# Growth law for a finite fluorine dose diluted by the growing oxide

A fixed number of fluorine atoms held in a growing oxide is spread over an increasing thickness, so an effect proportional to their concentration fades as growth proceeds. This section derives the oxide thickness as a function of time for a model in which fluorine raises the diffusivity of the oxidant. In the diffusion limit the thickness starts as the cube root of time. It later approaches the fluorine-free parabola displaced by a constant length, which is proportional to the dose.

## Premises

A planar silicon surface carries an oxide of thickness $x(t)$. The depth $z$ runs from the gas–oxide surface at $z=0$ to the oxide–silicon interface at $z=x$. Temperature and oxidant pressure are constant for $t>0$. The concentration of dissolved oxidant is $C$ and that of fluorine is $c$, both counted as particles per unit volume. The oxidant flux $J$ is positive toward the silicon.

**P1. Retained dose.** A pulse of NF₃, treated as instantaneous, supplies $Q$ fluorine atoms per unit area at $t=0$. Afterwards no fluorine enters or leaves the oxide, so that $\int_0^x c\,dz=Q$. The pulse has no other effect in the model: it etches nothing, and its nitrogen plays no part.

**P2. Uniform distribution.** At each instant the fluorine is spread evenly through the whole oxide, including the newly formed part. With P1 this gives $c=Q/x$.

**P3. Linear enhancement.** The oxidant diffusivity is $D=D_0(1+gc)$ at every concentration reached. Here $D_0$ is the diffusivity without fluorine, and the constant $g>0$ has the dimension of a volume.

**P4. Quasi-steady transport.** The oxidant obeys Fick's law, $J=-D\,\partial C/\partial z$. It is neither stored nor consumed inside the film, so $J$ is independent of $z$ at each instant.

**P5. Boundaries and mass balance.** The gas holds the outer surface at the solubility $C^*$. The interface consumes oxidant at the first-order rate $J=kC_i$, where $C_i=C(x)$. Each unit volume of new oxide takes up $N$ oxidant molecules. Fluorine changes none of $C^*$, $k$ and $N$.

**P6. Diffusion limit and bare start.** The interface reaction is infinitely fast, $k\to\infty$, and $x(0)=0$.

The main result uses all six premises. Two later subsections relax P6 and P2 in turn.

The dose and the coefficient $g$ enter through their product,

$$q=gQ, \tag{1}$$

which is a volume times a number per area, and therefore a length. By P2 and P3,

$$D=D_0\left(1+\frac{q}{x}\right). \tag{2}$$

Thus $q$ is the oxide thickness at which the diffusivity is twice its fluorine-free value.

## The rate equation

We first keep $k$ finite and the fluorine profile general, since both will be needed later. Divide Fick's law by $D(z)$ and integrate across the film. By P4 the flux comes out of the integral:

$$C^*-C_i=\frac{J\,\ell}{D_0},\qquad \ell=\int_0^x\frac{dz}{1+g\,c(z)}. \tag{3}$$

The length $\ell$ is the thickness of a fluorine-free oxide that would pass the same flux under the same concentration difference. We call it the equivalent thickness.

The interface condition in P5 gives $C_i=J/k$. Inserting this in Eq. (3) and solving for the flux,

$$J=\frac{C^*}{1/k+\ell/D_0}.$$

The denominator is the sum of a reaction resistance $1/k$ and a diffusion resistance $\ell/D_0$. The mass balance in P5 reads $N\,dx/dt=J$. Multiplying numerator and denominator by $2D_0$ gives

$$\frac{dx}{dt}=\frac{B}{A+2\ell},\qquad A=\frac{2D_0}{k},\qquad B=\frac{2D_0C^*}{N}. \tag{4}$$

Both $A$, a length, and $B$, an area per time, are constants of the fluorine-free process. Without fluorine $\ell=x$, and Eq. (4) integrates from a bare surface to the linear–parabolic law $x^2+Ax=Bt$.

For the uniform profile of P2, the integrand in Eq. (3) has the constant value $1/(1+q/x)$. Therefore

$$\ell=\frac{x^2}{x+q}=x-q+\frac{q^2}{x+q}, \tag{5}$$

where the second form follows from $x^2=(x-q)(x+q)+q^2$. Under P6 we have $A=0$, and the rate equation becomes

$$\frac{dx}{dt}=\frac{B}{2x}\left(1+\frac{q}{x}\right)=\frac{B\,(x+q)}{2x^2}. \tag{6}$$

## Integration

The right side of Eq. (6) diverges at $x=0$. Its reciprocal is continuous there, so we treat time as a function of thickness:

$$B\,\frac{dt}{dx}=\frac{2x^2}{x+q}=2x-2q+\frac{2q^2}{x+q}.$$

Integrate from $x=0$ at $t=0$, with $y$ as the integration variable. The three terms give $x^2$, $-2qx$ and $2q^2[\ln(x+q)-\ln q]$. The growth law is

$$\boxed{\,Bt=G(x)\equiv\int_0^x\frac{2y^2\,dy}{y+q}=x^2-2qx+2q^2\ln\left(1+\frac{x}{q}\right).} \tag{7}$$

The integrand is positive for $y>0$, so $G$ increases strictly. It is at least $y$ for $y\ge q$, so $G$ grows without bound. Equation (7) therefore defines one thickness for each $t\ge0$.

The integrand also decreases with increasing $q$. A larger dose thus reaches a given thickness sooner. In the opposite direction, $q^2\ln(1+x/q)\to0$ as $q\to0$ at fixed $x$, and Eq. (7) reduces to the parabola. We write the thickness on that parabola as

$$x_p=\sqrt{Bt}.$$

The parameters can be scaled out. With $u=x/q$ and $\tau=Bt/q^2$,

$$\tau=f(u)\equiv u^2-2u+2\ln(1+u),\qquad f'(u)=\frac{2u^2}{1+u}. \tag{8}$$

Growth curves for different doses therefore coincide when thickness is measured in units of $q$ and time in units of $q^2/B$. Setting $u=1$ gives the time at which the diffusivity has fallen to $2D_0$:

$$t_q=(2\ln2-1)\,\frac{q^2}{B}. \tag{9}$$

This time grows as the square of the dose. It separates the thin-oxide regime, $x\ll q$, from the thick-oxide regime, $x\gg q$.

## Thin oxide: the cube-root law

For $u<1$ the logarithm has the convergent series

$$\ln(1+u)=u-\frac{u^2}{2}+\frac{u^3}{3}-\frac{u^4}{4}+\frac{u^5}{5}-\cdots.$$

On substitution in Eq. (8), its first two terms cancel $u^2-2u$, leaving

$$f(u)=\frac{2}{3}u^3-\frac12u^4+\frac25u^5-\cdots. \tag{10}$$

The leading term gives $Bt=2x^3/(3q)$. Hence for $x\ll q$ the thickness approaches

$$x_c=\left(\frac{3qBt}{2}\right)^{1/3}. \tag{11}$$

The exponent can be read from Eq. (6). In a thin film the concentration gradient of the oxidant is proportional to $1/x$. The diffusivity is dominated by the fluorine term and supplies a second factor $1/x$. The rate is then $Bq/(2x^2)$, whose integral is Eq. (11). In this regime the thickness at a given time varies as the cube root of the dose.

To obtain the first correction, put $v=x_c/q=(3\tau/2)^{1/3}$. Equation (10) becomes $v^3=u^3[1-3u/4+O(u^2)]$. Taking the cube root gives $v=u-u^2/4+O(u^3)$, and inverting gives $u=v+v^2/4+O(v^3)$. In the original variables,

$$x=x_c\left[1+\frac{x_c}{4q}+O\!\left(\frac{x_c^2}{q^2}\right)\right]. \tag{12}$$

The sign of the correction holds beyond the range of the series. Since $f'(u)<2u^2$ for $u>0$, integration gives $f(u)<2u^3/3$, and so $x>x_c$ at every $t>0$.

The passage from one regime to the other is described by the local growth exponent

$$n=\frac{d\ln x}{d\ln t}=\frac{f(u)}{u\,f'(u)}=\frac{(1+u)\,f(u)}{2u^3}. \tag{13}$$

For $0<y<u$ we have $1/(1+y)>1/(1+u)$ and $y/(1+y)<u/(1+u)$. These bound the derivative of $f$:

$$\frac{2y^2}{1+u}<f'(y)<\frac{2yu}{1+u}.$$

Integrating over $y$ from $0$ to $u$ gives

$$\frac{2u^3}{3(1+u)}<f(u)<\frac{u^3}{1+u},$$

and Eq. (13) then yields $1/3<n<1/2$. The lower value is approached as $u\to0$, by Eq. (10). The upper value is approached as $u\to\infty$, where $f/u^2\to1$.

## Thick oxide: the lead over the parabola

Define the lead as the extra thickness that the dose has produced at a given time:

$$\Delta=x-x_p=q\left[u-\sqrt{f(u)}\right].$$

We show that it rises steadily from zero, stays below $q$, and tends to $q$.

**The lead increases.** Differentiation with Eq. (8) gives

$$\frac{d\Delta}{dx}=1-\frac{f'}{2\sqrt f}=1-\frac{u^2}{(1+u)\sqrt f}.$$

This is positive if $f>u^4/(1+u)^2$. The two sides of that inequality vanish at $u=0$, and their difference has the derivative

$$\frac{2u^2}{1+u}-\frac{4u^3+2u^4}{(1+u)^3}=\frac{2u^2}{(1+u)^3}>0.$$

The inequality therefore holds for all $u>0$. Since $\Delta=0$ at $t=0$, the lead is positive and increasing at all later times.

**The lead stays below $q$.** For $x\le q$ this follows from $\Delta<x$. For $x>q$, complete the square in Eq. (7):

$$x_p^2-(x-q)^2=q^2\left[2\ln\left(1+\frac xq\right)-1\right].$$

The left side factors into $(x_p-x+q)(x_p+x-q)$, and the first factor is $q-\Delta$. Hence

$$q-\Delta=\frac{q^2\left[2\ln(1+x/q)-1\right]}{x_p+x-q}. \tag{14}$$

For $x>q$ the denominator is positive and the bracket exceeds $2\ln2-1>0$. Thus $\Delta<q$.

**The lead tends to $q$.** The denominator in Eq. (14) equals $2x-q-\Delta$, which exceeds $2(x-q)$ by the bound just proved. For $x>q$ it follows that

$$0<q-\Delta<\frac{q^2\left[2\ln(1+x/q)-1\right]}{2(x-q)}.$$

The upper bound vanishes as $x\to\infty$, so $\Delta\to q$.

The manner of approach also follows from Eq. (14). For $x\gg q$ the denominator is $2x[1+O(q/x)]$, and $\ln(1+x/q)=\ln(x/q)+O(q/x)$. Therefore

$$\Delta=q-\frac{q^2}{x}\left[\ln\frac xq-\frac12\right]+O\!\left(\frac{q^3}{x^2}\ln\frac xq\right).$$

Because $0<x-x_p<q$, replacing $x$ by $x_p$ on the right changes the second term by an amount of the order of the remainder. This gives the thickness as an explicit function of time:

$$x=x_p+q-\frac{q^2}{x_p}\left[\ln\frac{x_p}{q}-\frac12\right]+O\!\left(\frac{q^3}{x_p^2}\ln\frac{x_p}{q}\right). \tag{15}$$

Equation (5) shows where the constant lead comes from. A thick film has a fractional gain in diffusivity of $q/x$, and this gain acts over the whole thickness $x$. To leading order the film therefore resists diffusion like a fluorine-free film that is thinner by $q$. The remaining term $q^2/(x+q)$ in Eq. (5) integrates to the logarithm. Since the lead is bounded, $x^2/t\to B$: the dose leaves the limiting parabolic constant unchanged.

## Starting oxide and finite interface rate

We now drop P6 and keep P1 to P5. Let the oxide have a thickness $x_s$ at the end of the pulse, and let $A$ be finite. Equations (4) and (5) give $B\,dt/dx=A+2x^2/(x+q)$, whose integral is

$$Bt=A\,(x-x_s)+G(x)-G(x_s). \tag{16}$$

**Starting oxide.** For $A=0$, Eq. (16) reads $G(x)=B(t+t_s)$, with

$$t_s=\frac{G(x_s)}{B}<\frac{2x_s^3}{3qB}. \tag{17}$$

The inequality is the bound $f<2u^3/3$ found above. The film follows the curve of Eq. (7), advanced in time by $t_s$. The bare start requires P3 at arbitrarily high concentration, because $Q/x$ diverges as $x\to0$. With a starting oxide, P3 is needed for $c\le Q/x_s$, and Eq. (17) measures the resulting change in the growth curve.

**Finite interface rate.** For $x_s=0$ and $A>0$,

$$Bt=Ax+G(x). \tag{18}$$

Since $G$ is of third order in $x$, growth now begins linearly, $x\simeq Bt/A$, at a rate independent of the dose. The cube-root law requires both $x\ll q$ and $2x^3/(3q)\gg Ax$, that is,

$$\sqrt{3Aq/2}\ll x\ll q. \tag{19}$$

Such a range of thickness exists when $A\ll q$.

The diffusion and reaction resistances are equal when $2\ell=A$. By Eq. (5) this condition is $2x^2-Ax-Aq=0$, with the positive root

$$x_*=\frac{A+\sqrt{A^2+8Aq}}{4}. \tag{20}$$

It exceeds the fluorine-free value $A/2$. By lowering the diffusion resistance, the dose extends the range in which the interface reaction controls growth.

The limiting lead survives a finite $A$. The fluorine-free reference thickness $x_r$ now obeys $x_r^2+Ax_r=Bt$, so that $x_r=\sqrt{A^2/4+Bt}-A/2$. Equate $x_r^2+Ax_r$ to the right side of Eq. (18), and use $x^2+Ax-x_r^2-Ax_r=(x-x_r)(x+x_r+A)$. The lead is

$$\Delta_A=x-x_r=\frac{2q\left[x-q\ln(1+x/q)\right]}{x+x_r+A}. \tag{21}$$

At long times both $x^2/(Bt)$ and $x_r^2/(Bt)$ tend to one, so $x_r/x\to1$. Dividing numerator and denominator by $x$ then shows that $\Delta_A\to q$ for any fixed $A$.

The two processes can also be compared at equal thickness. Without fluorine, reaching $x$ takes the time $(x^2+Ax)/B$. Subtracting the time given by Eq. (18), we find that the dose saves

$$\delta t=\frac{2q}{B}\left[x-q\ln\left(1+\frac xq\right)\right]. \tag{22}$$

The saving is independent of $A$. It grows without bound as the target thickness increases, although the lead in thickness remains finite.

## The role of the uniform profile

We now restore P6 and drop P2, allowing any profile $c(z)\ge0$ that carries the dose $Q$. By P1, $\int_0^x(1+gc)\,dz=x+q$. The Cauchy–Schwarz inequality, applied to the functions $(1+gc)^{1/2}$ and $(1+gc)^{-1/2}$, gives

$$x^2\le\int_0^x(1+gc)\,dz\int_0^x\frac{dz}{1+gc}=(x+q)\,\ell.$$

Thus $\ell\ge x^2/(x+q)$, with equality for the uniform profile. Since $B\,dt/dx=2\ell$, the time needed to reach a thickness $x$ is at least $G(x)/B$. Equation (7) therefore gives the greatest thickness that a retained dose can produce under the other five premises.

A profile that stops spreading gives a smaller limiting lead. Suppose that the fluorine is uniform until the film reaches a thickness $w$ and then stays in that layer, while fluorine-free oxide grows beneath it. For $x>w$, Eq. (3) gives

$$\ell=\frac{w^2}{w+q}+(x-w)=x-q_w,\qquad q_w=\frac{qw}{q+w}.$$

Integration from $w$ to $x$ yields $Bt=G(w)+(x-q_w)^2-(w-q_w)^2$. The difference $(x-q_w)^2-x_p^2$ is constant while $x-q_w+x_p$ grows without bound, so $x-q_w-x_p\to0$. The lead then tends to $q_w$, which is smaller than both $q$ and $w$.

## Numerical illustration: an NF₃ pulse followed by dry oxidation

Consider a short NF₃ pulse followed by oxidation in dry O₂ at 1100 °C. The temperature enters through the constants of the model. We assume a parabolic constant $B$ of 10 nm²/s, a retained dose $Q$ of 1.0 × 10¹⁵ cm⁻² and an enhancement coefficient $g$ of 5 nm³. For the comparison with a finite interface rate we assume a length $A$ of 100 nm. These are round parameters of a model system, and the results below belong to that model.

Equation (1) gives $q$ = 50.0 nm. The time unit $q^2/B$ is 250 s. By Eq. (9), the diffusion-limited film reaches the thickness $q$ after 96.6 s.

In the table, $x$ is the root of Eq. (7), $x_c$ comes from Eq. (11), and $D/D_0$ comes from Eq. (2). The last column is the lead with the finite $A$, found from the root of Eq. (18). All other columns refer to the diffusion limit.

| $t$ (s) | $x_p$ (nm) | $x_c$ (nm) | $x$ (nm) | $D/D_0$ | $\Delta$ (nm) | $\Delta_A$ (nm) |
|---|---|---|---|---|---|---|
| 10 | 10.0 | 19.6 | 21.5 | 3.33 | 11.5 | 0.01 |
| 100 | 31.6 | 42.2 | 50.7 | 1.99 | 19.1 | 0.73 |
| 1000 | 100.0 | 90.9 | 128.4 | 1.39 | 28.4 | 12.1 |
| 10000 | 316.2 | 195.7 | 353.4 | 1.14 | 37.2 | 30.3 |
| 100000 | 1000.0 | 421.7 | 1043.5 | 1.05 | 43.5 | 41.1 |

In the first row the film is thinner than $q$ and more than twice as thick as the fluorine-free film. Its growth exponent, from Eq. (13), is 0.362. The cube-root law falls short of $x$ by 8.8 percent, and the correction in Eq. (12) raises the estimate to 21.5 nm, within one percent of the root. An assumed starting oxide of 2 nm would advance the whole curve by 0.010 s, according to Eq. (17).

In the last row the fluorine has been diluted to 9.6 × 10¹⁸ cm⁻³ and the exponent has risen to 0.481. Equation (15) gives a lead of 43.8 nm, against 43.5 nm from the full law. Although the film is 20.9 times as thick as $q$, the lead has reached 87 percent of its limit. The remainder is the logarithmic term of Eq. (14).

The thickness $x$ bends gradually away from the cube-root law $x_c$ as time passes $t_q$, and its slope on logarithmic axes rises from 1/3 toward 1/2. The figure shows this for the diffusion limit, with $B$ = 10 nm²/s and $q$ = 50.0 nm. The full law lies between the fluorine-free parabola $x_p$ and the displaced parabola $x_p+q$ at all times, and it approaches the latter at long times.

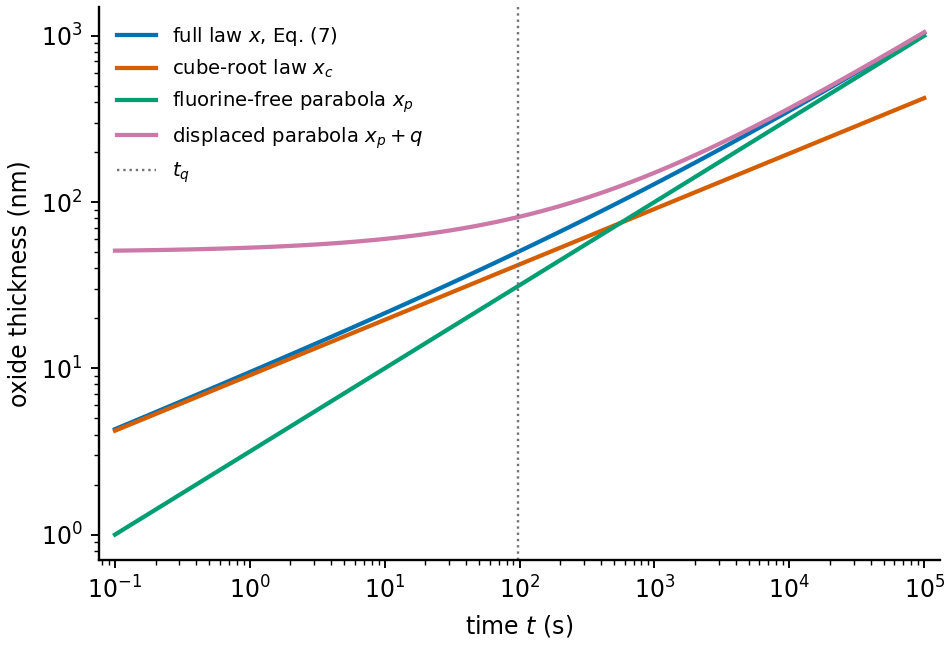

With the assumed finite interface rate, $A$ exceeds $q$, so the range in Eq. (19) is empty and there is no cube-root stage. Equation (20) places the change from reaction control to diffusion control at 80.9 nm. The lead $\Delta_A$ is smaller than $\Delta$ in every row, and it approaches the same limit $q$.

For a target thickness of 100 nm, the dose shortens the diffusion-limited oxidation from 1000 s to 549 s. With the finite interface rate it shortens the oxidation from 2000 s to 1549 s. In both cases the saving is the 451 s given by Eq. (22).